# Clocking and thickness rule for cancelling intrinsic birefringence

## Result

Four plane-parallel plates of one cubic crystal, class $m\bar3m$, are crossed at internal angle $\theta$ to their common normal. Two have [111] along the normal and are clocked by 60° about it. Two have [100] along the normal and are clocked by 45°. Plates within a pair are equally thick, and the pair thicknesses are $d_{111}$ and $d_{100}$.

Let $p$ and $s$ denote polarisation in and normal to the plane of incidence. For propagation along [110], define $\Delta n_{110}=n_{[\bar110]}-n_{[001]}$. To first order in $\Delta n_{110}$ the pair-averaged birefringence $n_p-n_s$ is

$$\Delta_{100}=\tfrac12\Delta n_{110}f(\theta),\qquad \Delta_{111}=-\tfrac13\Delta n_{110}f(\theta),$$

$$f(\theta)=\sin^2\theta\,(7\cos^2\theta-1).$$

Both are independent of azimuth. Their retardances cancel at every $\theta<\pi/2$ when

$$\boxed{d_{111}=\tfrac32\,d_{100}}$$

The premises are lossless plates, index-matched interfaces and a transverse wavevector shared by all plates.

## Dimensional analysis

The anisotropic part of the dielectric tensor is taken quadratic in the wavevector, with a coefficient $\gamma$ that has the dimension of area. With vacuum wavelength $\lambda$ and mean index $n$,

$$\Delta n_{110}=\frac{\pi^2n\gamma}{\lambda^2}.$$

Let $t=d_{100}/2$ be the thickness of one [100] plate. The dimensionless strength is

$$\zeta=\frac{2\pi\,\Delta n_{110}\,t}{\lambda\cos\theta}.$$

The remaining groups are $\theta$, the azimuth $\varphi$, the ratio $\rho=d_{111}/d_{100}$ and the alignment errors. At fixed $n$, $\gamma$, $t$ and $\theta$, $\zeta\propto\lambda^{-3}$. An uncancelled retardance scales as $\zeta$. The leading residual of the cancelled stack scales as $\zeta^2$, hence as $\lambda^{-6}$.

## Regimes and crossovers

**Angle.** The limits are

| Regime | Leading form and correction |
|---|---|
| $\theta\to0$ | $f=6\theta^2-9\theta^4+\dots$ |
| $\delta=\pi/2-\theta\to0$ | $f/\cos\theta=-1/\delta+47\delta/6+\dots$ |

The two small-angle terms have equal size at $\theta=\sqrt{2/3}$. For numerical aperture $N=n\sin\theta$ and $x=(N/n)^2$, $f=6x-7x^2$. It peaks at $x=3/7$ with value $9/7$ and changes sign at $x=6/7$.

**Thickness ratio.** Averaged over the total thickness, the birefringence is $\Delta n_{110}\,f\,g(\rho)$, where

$$g=\frac{3-2\rho}{6(1+\rho)}.$$

| Regime | $g(\rho)$ |
|---|---|
| $\rho\to0$ | $1/2-5\rho/6$ |
| $\rho\to3/2$ | $-(2/15)(\rho-3/2)$ |
| $\rho\to\infty$ | $-1/3+5/(6\rho)$ |

The crossover from [100]-dominated to [111]-dominated retardance is the cancellation point $\rho=3/2$.

**Clocking error.** If the [111] pair is clocked by $60^\circ+\epsilon$, a threefold birefringence survives. For small $\theta$ and $\epsilon$ its pair-averaged magnitude is $2\sqrt2\,|\Delta n_{110}\,\epsilon|\,\theta$. The rotationally symmetric term has magnitude $2|\Delta n_{110}|\theta^2$. They cross at $\theta=\sqrt2\,|\epsilon|$, and below this angle the clocking error gives the larger term.

**Strength, small $\zeta$.** With $\rho=3/2$, the leading residual is a rotation of polarisation by

$$\chi=\tfrac12\zeta^2f\,h,$$

$$h=\tfrac12\left[\sin^2\theta\cos\theta\sin4\varphi-\sqrt2\,\sin\theta\,(3\cos^2\theta-1)\sin3\varphi\right].$$

For $\theta\to0$, $\chi\to-3\sqrt2\,\zeta^2\theta^3\sin3\varphi$. A fractional excess $\eta$ in $d_{111}$ leaves a linear retardance with eigenphases $\pm\zeta f\eta/2$. The rotation has eigenphases $\pm\chi$. The two effects are equal at $|\eta|=|\zeta h|$.

**Strength, large $\zeta$ at small angle.** Put $w=\sqrt2\,|\zeta|\theta$ and let $\theta\to0$ at fixed $w$. The residual eigenphase is

$$\Phi=3|\zeta|\theta^2\,|\sin3\varphi|\,r(w),$$

$$r^2=1-\frac{\sin2w}{w}+\frac{1-\cos2w}{2w^2}.$$

Its limits are $r=w(1-w^2/9+\dots)$ for small $w$ and $r=1-\sin(2w)/(2w)+O(w^{-2})$ for large $w$. The leading forms meet at $w=1$, which for small $\theta$ means

$$t_*=\frac{\lambda}{2\sqrt2\,\pi\,|\Delta n_{110}|\,\theta}.$$

## Numbers for a model garnet immersion element

The model represents a lutetium aluminium garnet element at 193 nm by a cubic crystal with assumed index $n=$ 2.1 and assumed $\Delta n_{110}=$ 3 × 10⁻⁶. These results belong to the model. The aperture is set to $N=$ 1.5 and the total thickness to 20 mm.

| Quantity | Value |
|---|---|
| Internal angle | 45.6° |
| Length $\sqrt{\gamma}$ | 0.0734 nm |
| Total [100] thickness | 8 mm |
| Total [111] thickness | 12 mm |
| Aperture at the peak of $f$ | 1.37 |
| Aperture at the sign change of $f$ | 1.94 |
| Retardance if the full thickness were a [100] pair | 53.1 nm |
| Retardance if the full thickness were a [111] pair | −35.4 nm |
| First-order retardance at $\rho=3/2$ | 0 |
| Strength $\zeta$ | 0.558 |

The chosen aperture lies between the peak and the sign change of $f$. At $\varphi=\pi/2$ the second-order formula gives a rotation of 45.8 mrad. Multiplying the four plate matrices without expansion gives a residual eigenphase of 45.2 mrad.

The first-order retardances of the two pairs are equal and opposite at every aperture shown, and both change sign at $N=$ 1.94. They are plotted against $N$ for total thicknesses of 8 mm [100] and 12 mm [111], with $n=$ 2.1 and $\Delta n_{110}=$ 3 × 10⁻⁶ held fixed.

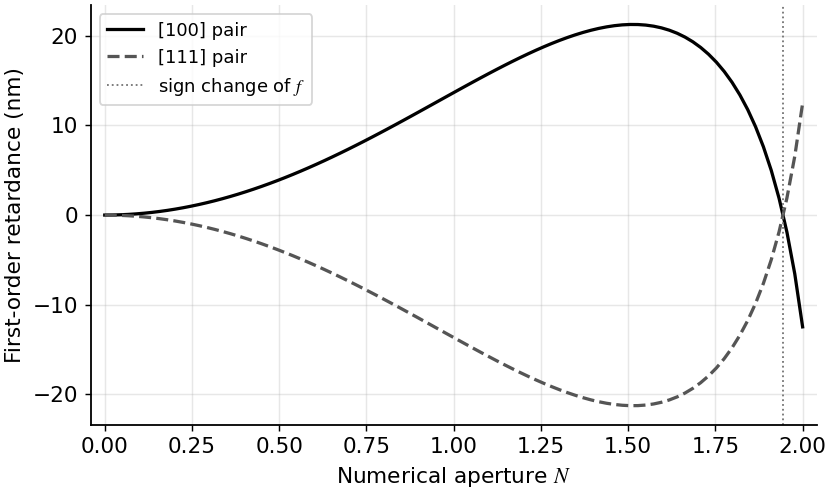

The thickness-error crossover at this azimuth is $|\eta|=$ 0.132. A chosen error $\eta=$ 0.01 lies below it and contributes an eigenphase of 3.46 mrad. For a clocking error of 0.01 rad, the angular crossover is 0.810°. At an internal angle of 0.1 rad, the strength crossover is $t_*=$ 72.4 mm, above the model's [100] plate thickness of 4 mm.

## Proofs

### Index perturbation

Inversion symmetry removes terms linear in the wavevector $\mathbf q=q\hat{\mathbf k}$. In class $m\bar3m$ the quadratic terms are proportional to $q^2\delta_{ij}$, $q_iq_j$ and $\delta_{ij}q_i^2$. The first is isotropic, and the second vanishes between transverse polarisations. The third, with coefficient $\gamma$, gives for transverse unit vectors $\mathbf a,\mathbf b$

$$\delta n_{ab}=\frac{\gamma q^2}{2n}M_{ab},\qquad M_{ab}=\sum_i\hat k_i^2a_ib_i.$$

Along [110], $M$ is $1/2$ for $[\bar110]$ and $0$ for $[001]$. Hence $\gamma q^2/(2n)=2\Delta n_{110}$. Inserting $q=2\pi n/\lambda$ gives the stated relation between $\Delta n_{110}$ and $\gamma$.

### The [100] pair

Write $S=\sin\theta$ and $C=\cos\theta$, and measure $\varphi$ from a cube axis in the plate. In crystal coordinates with the normal first,

$$\hat{\mathbf k}=(C,S\cos\varphi,S\sin\varphi),$$

$$\mathbf p=(-S,C\cos\varphi,C\sin\varphi),\qquad \mathbf s=(0,-\sin\varphi,\cos\varphi).$$

Substitution gives

$$M_{pp}-M_{ss}=\tfrac14S^2(7C^2-1)+\tfrac14S^2(1+C^2)\cos4\varphi,$$

$$M_{ps}=-\tfrac14S^2C\sin4\varphi.$$

Clocking by 45° reverses the fourfold terms. Their average vanishes, and multiplication by $2\Delta n_{110}$ gives $\Delta_{100}$.

### The [111] pair

Measure $\varphi$ from the projection of a cube axis and set $\psi_i=\varphi-2\pi i/3$, $i=0,1,2$. The components along the cube axes are

$$\hat k_i=\frac{C+\sqrt2S\cos\psi_i}{\sqrt3},\quad p_i=\frac{-S+\sqrt2C\cos\psi_i}{\sqrt3},\quad s_i=-\sqrt{\tfrac23}\sin\psi_i.$$

The required sums include $\sum\cos^2\psi_i=3/2$, $\sum\cos^3\psi_i=\frac34\cos3\varphi$, $\sum\cos^4\psi_i=9/8$ and $\sum\cos^2\psi_i\sin\psi_i=\frac34\sin3\varphi$. They yield

$$M_{pp}-M_{ss}=-\tfrac16S^2(7C^2-1)+\tfrac{2\sqrt2}{3}SC^3\cos3\varphi,$$

$$M_{ps}=-\tfrac{\sqrt2}{6}S(3C^2-1)\sin3\varphi.$$

Clocking by 60° reverses the threefold terms, leaving $\Delta_{111}$. With an extra angle $\epsilon$, their averaged amplitude is multiplied by $|\sin(3\epsilon/2)|$. At small $\theta$ the single-plate threefold birefringence is $(4\sqrt2/3)|\Delta n_{110}|\theta$, which gives the clocking law.

### Cancellation

At fixed transverse wavevector, differentiating $k_z=\sqrt{(2\pi n/\lambda)^2-k_t^2}$ gives $\delta k_z=2\pi\,\delta n/(\lambda\cos\theta)$. The first-order retardance is therefore

$$\frac{2\pi\Delta n_{110}f}{\lambda\cos\theta}\left(\frac{d_{100}}2-\frac{d_{111}}3\right).$$

It vanishes at $\rho=3/2$. Division of the bracket by $d_{100}+d_{111}$ gives $g(\rho)$, whose expansions are those tabulated.

### Second-order rotation

Use time dependence $e^{-i\omega t}$ and Pauli matrices $\sigma_j$ in the $(p,s)$ basis. Apart from a common phase, each plate has matrix $J_j=\exp[i(a_j\sigma_3+b_j\sigma_1)]$. Take $J=J_1J_2J_3J_4$, with the [111] plates first in the product, so light meets plate 4 first. The azimuth origins of plates 1 and 3 coincide.

At $\rho=3/2$, put $u=\zeta f/4$. The coefficient pairs $(a_j,b_j)$ are

$$(-u\pm P_3,\pm Q_3),\qquad(u\pm P_4,\pm Q_4),$$

$$Q_3=-\tfrac{\sqrt2}{2}\zeta S(3C^2-1)\sin3\varphi,\qquad Q_4=-\tfrac12\zeta S^2C\sin4\varphi.$$

Here $P_3,P_4$ are the corresponding harmonic parts of $a_j$. All first-order terms sum to zero. The Baker–Campbell–Hausdorff formula gives

$$\log J=-i\sigma_2\sum_{j<k}(a_jb_k-b_ja_k)+O(\zeta^3).$$

The sum is $2u(Q_3-Q_4)=\zeta^2fh/2=\chi$, and $\exp(-i\sigma_2\chi)$ rotates $p$ towards $s$ by $\chi$. A thickness excess $\eta$ changes the summed $a_j$ by $-2u\eta$, which proves the thickness-error crossover.

### Strong plates at small angle

For $\theta\to0$ at fixed $w$, the [111] harmonic parts are $\pm W$, with $W^2=w^2$ times the unit matrix. The symmetric part per plate is $-u\sigma_3$, with $u=3\zeta\theta^2/2$. First-order perturbation of the exponentials gives

$$J_1J_2=1-2iu\int_0^1e^{i\tau W}\sigma_3e^{-i\tau W}\,d\tau+O(\theta^2).$$

The [100] pair contributes $1+2iu\sigma_3+O(\theta^2)$. The component of $\sigma_3$ parallel to $W$ cancels. The perpendicular component has relative size $|\sin3\varphi|$ and turns through $2w\tau$. Its uncancelled part has squared relative length

$$\left(1-\frac{\sin2w}{2w}\right)^2+\left(\frac{1-\cos2w}{2w}\right)^2=r^2.$$

Multiplication by $2|u|=3|\zeta|\theta^2$ gives $\Phi$.